# Absence of the sign problem for fermions in one dimension

Monte Carlo sampling uses the terms of a sum as probabilities, so the terms have to be non-negative. Exchanging two identical fermions reverses the sign of the wave function and can make a term negative. On a line, however, two fermions of equal spin cannot pass each other without meeting at one point, which the Pauli principle forbids. The derivation below turns this fact into conditions under which no negative term occurs, first on a lattice and then in the continuum.

## 1. Premises of the lattice model

Take $L\ge 3$ sites in a row, with one orbital per site and orthonormal orbitals. The operator $c^\dagger_{j\sigma}$ creates a fermion of spin $\sigma=\uparrow,\downarrow$ on site $j$, and $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$ is the occupation, 0 or 1. The Hamiltonian is

$$
H=-\sum_\sigma\sum_{j=1}^{L-1}t_j\left(c^\dagger_{j+1,\sigma}c_{j\sigma}+\text{h.c.}\right)-b\,t_L\sum_\sigma\left(c^\dagger_{1\sigma}c_{L\sigma}+\text{h.c.}\right)+V, \tag{1}
$$

where h.c. is the Hermitian conjugate. The premises are:

1. Hopping connects nearest neighbours and conserves spin. The amplitudes $t_j$ are positive and may differ from bond to bond.
2. $V$ is a real function of the occupations. It may contain site energies, disorder and density-density interactions of any range and either sign.
3. The closing bond between sites $L$ and 1 carries the factor $b$. An open chain has $b=0$, a periodic ring $b=+1$ and an antiperiodic ring $b=-1$.
4. The particle numbers $N_\uparrow$ and $N_\downarrow$ are fixed, with $0<N_\sigma<L$. All traces are taken at these numbers.

A configuration $q$ is a list of all occupations. Its basis state $|q\rangle$ is a product of creation operators acting on the vacuum, written from left to right with the up spins first and with ascending site index within each spin. On the lattice, "sign-free" will refer to this basis.

## 2. What the sign problem is

Let $\beta=1/(k_BT)$, with $T$ the temperature. Choose a constant $C$ larger than every diagonal element of $H$, and define the matrix $G=C-H$. Expanding the exponential in the partition function gives

$$
Z=\operatorname{Tr}e^{-\beta H}=e^{-\beta C}\sum_{p=0}^{\infty}\frac{\beta^p}{p!}\operatorname{Tr}G^p ,
$$

and for $p\ge1$ the rule of matrix multiplication gives

$$
\operatorname{Tr}G^p=\sum_{q_1,\dots,q_p}G_{q_1q_2}G_{q_2q_3}\cdots G_{q_pq_1}. \tag{2}
$$

Thus $Z$ is a sum of weights $w$, one for each closed path through configurations. At each step the path either stays in place, with the positive factor $C-H_{qq}$, or makes a hop, with the factor $-H_{qq'}$. It follows that **no weight is negative if every off-diagonal element of $H$ is zero or negative.**

If weights of both signs occur, paths can be drawn with probability proportional to $|w|$, and the sign $s=\pm1$ is carried along. The average of a quantity $O$ assigned to the paths is then

$$
\frac{\sum wO}{\sum w}=\frac{\langle sO\rangle}{\langle s\rangle},\qquad \langle s\rangle=\frac{\sum w}{\sum|w|}=\frac{\operatorname{Tr}e^{-\beta H}}{\operatorname{Tr}e^{-\beta H_{\rm abs}}}. \tag{3}
$$

Angle brackets denote averages with the weights $|w|$. The matrix $H_{\rm abs}$ has the same diagonal as $H$ and the off-diagonal elements $-|H_{qq'}|$, because this replacement turns every factor in Eq. (2) into its absolute value.

Since $s^2=1$, the variance of the sign is $1-\langle s\rangle^2$. The mean of $M$ independent samples has $1/M$ times this variance. To find the denominator $\langle s\rangle$ with a relative standard error $\epsilon$ therefore takes

$$
M=\frac{\langle s\rangle^{-2}-1}{\epsilon^2} \tag{4}
$$

samples. The growth of $M$ as $\langle s\rangle$ approaches zero is the sign problem.

## 3. From fermions to hard-core bosons

To find the signs of the matrix elements, we rewrite the fermions in terms of operators that carry no exchange sign. Consider one spin and drop its index.

A hard-core boson operator $a_j$ empties site $j$ with amplitude $+1$ if the site is occupied, and gives zero otherwise. Its adjoint $a_j^\dagger$ fills an empty site. Operators on different sites commute, and on one site $a_j^2=0$ and $a_ja_j^\dagger+a_j^\dagger a_j=1$.

Define $z_j=1-2n_j$, which is $+1$ on an empty site and $-1$ on an occupied one. Because $a_j$ takes an occupied site to an empty one,

$$
z_ja_j=a_j,\qquad a_jz_j=-a_j,\qquad z_j^2=1. \tag{5}
$$

The Jordan-Wigner transformation is

$$
c_j=K_ja_j,\qquad K_j=\prod_{l<j}z_l,\qquad K_1=1. \tag{6}
$$

The string $K_j$ supplies one minus sign for each particle to the left of site $j$.

These $c_j$ obey the fermion rules. For $j<k$, the string $K_k$ contains $z_j$, which anticommutes with $a_j$ and $a_j^\dagger$ by Eq. (5), while all other factors commute. Hence $c_j$ anticommutes with $c_k$ and $c_k^\dagger$. On a single site, $K_j^2=1$ gives $c_j^2=0$ and $c_jc_j^\dagger+c_j^\dagger c_j=1$.

For two spins, each down-spin operator receives the extra factor $(-1)^{N_\uparrow}$, which makes it anticommute with the up-spin operators. This factor appears twice in a down-spin hop and cancels. With the ordering chosen in Section 1, each string in $|q\rangle$ acts on empty sites, so the fermion and boson basis states coincide.

**Interior bonds.** Adjacent strings differ by one factor, so $K_{j+1}K_j=z_j$. With Eq. (5),

$$
c^\dagger_{j+1}c_j=a^\dagger_{j+1}z_ja_j=a^\dagger_{j+1}a_j. \tag{7}
$$

No sign remains. This step uses premise 1: a hop over two bonds would give $c^\dagger_{j+2}c_j=a^\dagger_{j+2}z_{j+1}a_j$, whose sign depends on the occupation of the site in between.

**The closing bond.** Let $P=\prod_{l=1}^{L}z_l$, which is $+1$ for an even number of particles and $-1$ for an odd number. Then $K_L=Pz_L$, and

$$
c_1^\dagger c_L=a_1^\dagger Pz_La_L=a_1^\dagger Pa_L .
$$

Acting on a state of $N$ particles, $a_L$ leaves $N-1$ of them before $P$ is applied. Therefore

$$
c_1^\dagger c_L=(-1)^{N-1}a_1^\dagger a_L. \tag{8}
$$

The hopping particle moves from the last place in the ordered list to the first, which takes $N-1$ exchanges.

Inserting Eqs. (7) and (8) and their adjoints into Eq. (1) gives

$$
H=-\sum_\sigma\sum_{j=1}^{L-1}t_j\left(a^\dagger_{j+1,\sigma}a_{j\sigma}+\text{h.c.}\right)-t_L\sum_\sigma\eta_\sigma\left(a^\dagger_{1\sigma}a_{L\sigma}+\text{h.c.}\right)+V, \tag{9}
$$

with

$$
\eta_\sigma=b\,(-1)^{N_\sigma-1}. \tag{10}
$$

The term $V$ is unchanged because $c_j^\dagger c_j=a_j^\dagger a_j$. Fermi statistics has been reduced to one factor per spin on one bond.

## 4. The sign-free cases

Each nonzero off-diagonal element of Eq. (9) is $-t_j$ for an interior hop or $-\eta_\sigma t_L$ for a hop across the closing bond. The criterion of Section 2 is met when $\eta_\sigma$ is 0 or $+1$ for both spins:

| Boundary | $b$ | $N_\uparrow$ and $N_\downarrow$ | $\eta_\sigma$ |
|---|---|---|---|
| Open chain | $0$ | any | $0$ |
| Periodic ring | $+1$ | both odd | $+1$ |
| Antiperiodic ring | $-1$ | both even | $+1$ |

**In these three cases $H=H_{\rm abs}$, so $\langle s\rangle=1$ for every temperature, every length and every $V$ allowed by premise 2.**

On a ring the condition is also necessary. Suppose $\eta_\sigma=-1$ for one spin, and place its $N$ particles on sites $1,\dots,N$. Move the last particle to site $L$. Shift each of the others one site to the right, starting with the rightmost. Finally, move the particle on site $L$ across the closing bond to site 1.

This path restores the starting configuration and uses the closing bond once, so its weight is negative. Multiplying the basis states by phase factors cannot repair it, because each phase enters the closed product in Eq. (2) together with its complex conjugate.

**The ground state.** In the sign-free cases $G$ has no negative element. It also connects all configurations, since reversible hops can pack the particles of each spin onto the leftmost sites. By the Perron-Frobenius theorem, the largest eigenvalue of such a matrix is nondegenerate, and its eigenvector can be chosen with all components positive. That eigenvalue is $C-E_0$, where $E_0$ is the ground-state energy. The ground state is therefore unique and has a positive amplitude on every configuration.

The same argument applies to $H_{\rm abs}$ in the remaining cases. As $T\to0$, each trace in Eq. (3) is dominated by its lowest level, so

$$
\langle s\rangle\simeq g\,e^{-\beta\Delta E},\qquad \Delta E=E_0-E_0^{\rm abs}. \tag{11}
$$

Here $g$ is the ground-state degeneracy of $H$, and $E_0^{\rm abs}$ is the lowest eigenvalue of $H_{\rm abs}$. When $\Delta E>0$, Eq. (4) makes the number of samples grow as $e^{2\beta\Delta E}$.

## 5. The nodes in the continuum

Now let particles of mass $m$ move on a segment of length $\ell$ between hard walls. The up spins have coordinates $x_j$ and the down spins $y_j$. Assume a real, bounded, continuous potential $V$ that is unchanged when two equal-spin coordinates are exchanged. The ground state minimises

$$
E[\psi]=\frac{\int\left(\frac{\hbar^2}{2m}|\nabla\psi|^2+V|\psi|^2\right)}{\int|\psi|^2} \tag{12}
$$

among functions that are antisymmetric within each spin. The gradient and the integrals run over all coordinates.

Antisymmetry gives $\psi=-\psi$, and hence $\psi=0$, wherever $x_j=x_k$ or $y_j=y_k$ with $j\ne k$. In one dimension each of these conditions is a single equation and defines a plane that divides configuration space. Together the planes cut it into $N_\uparrow!\,N_\downarrow!$ cells, each a permuted copy of the ordered cell

$$
\Omega:\quad 0<x_1<\dots<x_{N_\uparrow}<\ell,\qquad 0<y_1<\dots<y_{N_\downarrow}<\ell .
$$

Every antisymmetric function is fixed by its values in $\Omega$ and vanishes on the boundary of $\Omega$. Conversely, every function on $\Omega$ that vanishes on the boundary extends to a continuous antisymmetric function, by copying it to the other cells with the sign of the permutation. Each cell contributes equally to both integrals in Eq. (12), so the number of cells cancels. The fermion problem is thus the problem on $\Omega$ with zero boundary values and no symmetry constraint.

The cell is convex and therefore connected. For a bounded potential on a bounded, connected domain with zero boundary values, the ground-state theorem for Schrödinger operators states that the lowest eigenfunction is nondegenerate and has no interior zero. **The ground-state nodes between the walls are therefore exactly the equal-spin coincidence planes, whatever the potential within these premises.**

Fixed-node diffusion Monte Carlo solves the Schrödinger equation inside a prescribed cell by removing random walks that reach its boundary. By the Feynman-Kac formula, a surviving walk has the positive weight $\exp(-\int V\,d\tau)$, where $\tau$ is imaginary time in units of inverse energy. With $\Omega$ as the cell, the fixed-node energy equals the fermion ground-state energy.

**Rings.** Replace the walls by a ring of circumference $\ell$, with $V$ periodic, and let $\psi$ acquire the factor $b=\pm1$ when one coordinate increases by $\ell$. For one spin with $N$ particles, $N-1$ exchanges followed by the boundary condition give

$$
\psi(x_2,\dots,x_N,\ell)=(-1)^{N-1}\psi(\ell,x_2,\dots,x_N)=\eta\,\psi(0,x_2,\dots,x_N). \tag{13}
$$

Two faces of $\Omega$ are joined with the same factor $\eta$ as in Eq. (10). If $\eta=+1$ for both spins, the faces join without a sign change into one connected domain, and the ground state again has no interior zero. If $\eta=-1$, a real wave function takes opposite values on the two faces. It must then vanish on them or between them, away from the coincidence planes.

Free fermions on a ring with $\eta=+1$ show these nodes explicitly. With $\theta_j=2\pi x_j/\ell$, the occupied orbitals are $e^{\mathrm{i}\kappa\theta}$ for $\kappa=-(N-1)/2,\dots,(N-1)/2$ in unit steps. These values are integers for odd $N$ and half-integers for even $N$, as the two boundary conditions require. The Vandermonde formula gives the Slater determinant

$$
\det\left[e^{\mathrm{i}\kappa\theta_j}\right]=\prod_{j<k}2\mathrm{i}\,\sin\frac{\theta_k-\theta_j}{2}.
$$

Every sine is positive inside the ordered cell, so the determinant vanishes at coincidences and nowhere else.

## 6. Numerical illustration: a chain of four hydrogen-like atoms

Consider the minimal model of a linear hydrogen chain, with hydrogen-like donors in a semiconductor as its atoms. Each site has one 1s-like orbital and supplies one electron. All bonds have the same hopping $t$, and $V=U\sum_jn_{j\uparrow}n_{j\downarrow}$ charges an energy $U$ for each doubly occupied site.

We assume $t$ = 10 meV and $U$ = 40 meV, so the results belong to this model and not to a particular material. Take $L=4$ and $N_\uparrow=N_\downarrow=2$, for which Eq. (10) gives $\eta=-b$.

Each spin has six configurations, labelled by the occupied sites as 12, 13, 14, 23, 24 and 34. In this order, Eq. (9) gives the hopping matrix $-tA$ for one spin, with

$$
A=\begin{pmatrix}
0&1&0&0&\eta&0\\
1&0&1&1&0&\eta\\
0&1&0&0&1&0\\
0&1&0&0&1&0\\
\eta&0&1&1&0&1\\
0&\eta&0&0&1&0
\end{pmatrix}.
$$

The path of Section 4 is $12\to13\to14\to24\to12$, and the product of its elements of $A$ is $\eta$. For both spins together, the Hamiltonian is the $36\times36$ matrix

$$
H=-t\,(A\otimes\mathbb{1}+\mathbb{1}\otimes A)+UD .
$$

Here $\otimes$ is the Kronecker product, $\mathbb{1}$ is the $6\times6$ unit matrix, and the diagonal matrix $D$ counts doubly occupied sites.

For the periodic ring, $H_{\rm abs}$ follows by changing $\eta=-1$ to $\eta=+1$, so it is the Hamiltonian of the antiperiodic ring. Diagonalising the matrices and evaluating Eq. (3) gives:

| Boundary | $\eta$ | $E_0$ (meV) | $\langle s\rangle$ at 77 K | $\langle s\rangle$ at 20 K | $\langle s\rangle$ at 4 K |
|---|---|---|---|---|---|
| Open | $0$ | -19.53 | 1 | 1 | 1 |
| Antiperiodic | $+1$ | -27.21 | 1 | 1 | 1 |
| Periodic | $-1$ | -21.03 | 0.632 | 0.0328 | 1.64 × 10⁻⁸ |

The periodic ring has a nondegenerate ground state that lies $\Delta E$ = 6.18 meV above that of the antiperiodic ring. At 4 K, Eq. (11) with $g=1$ gives an average sign of 1.64 × 10⁻⁸, in agreement with the full traces.

The average sign of the periodic ring stays near 1 while $k_BT$ is well above $\Delta E$, and then drops by many orders of magnitude on cooling. The plot shows it against temperature for $L=4$, $N_\uparrow=N_\downarrow=2$, $t$ = 10 meV and $U$ = 40 meV, together with the low-temperature form $e^{-\beta\Delta E}$, which it follows closely below about 20 K. The open chain and the antiperiodic ring remain at $\langle s\rangle=1$ throughout.

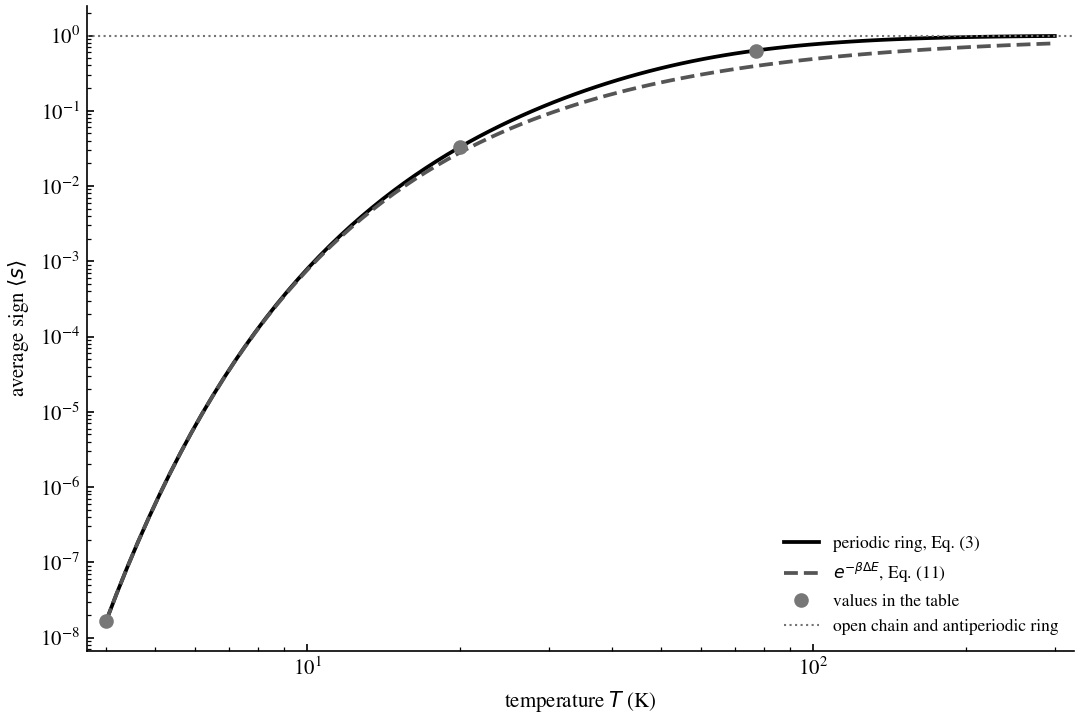

By Eq. (4), finding the average sign of the periodic ring to a relative error of 0.01 takes 1.5 × 10⁴ independent samples at 77 K and 3.7 × 10¹⁹ at 4 K. For the open chain and the antiperiodic ring, with the same $t$, $U$ and electron number, every sampled path has $s=+1$, and the sign contributes no statistical error at any temperature.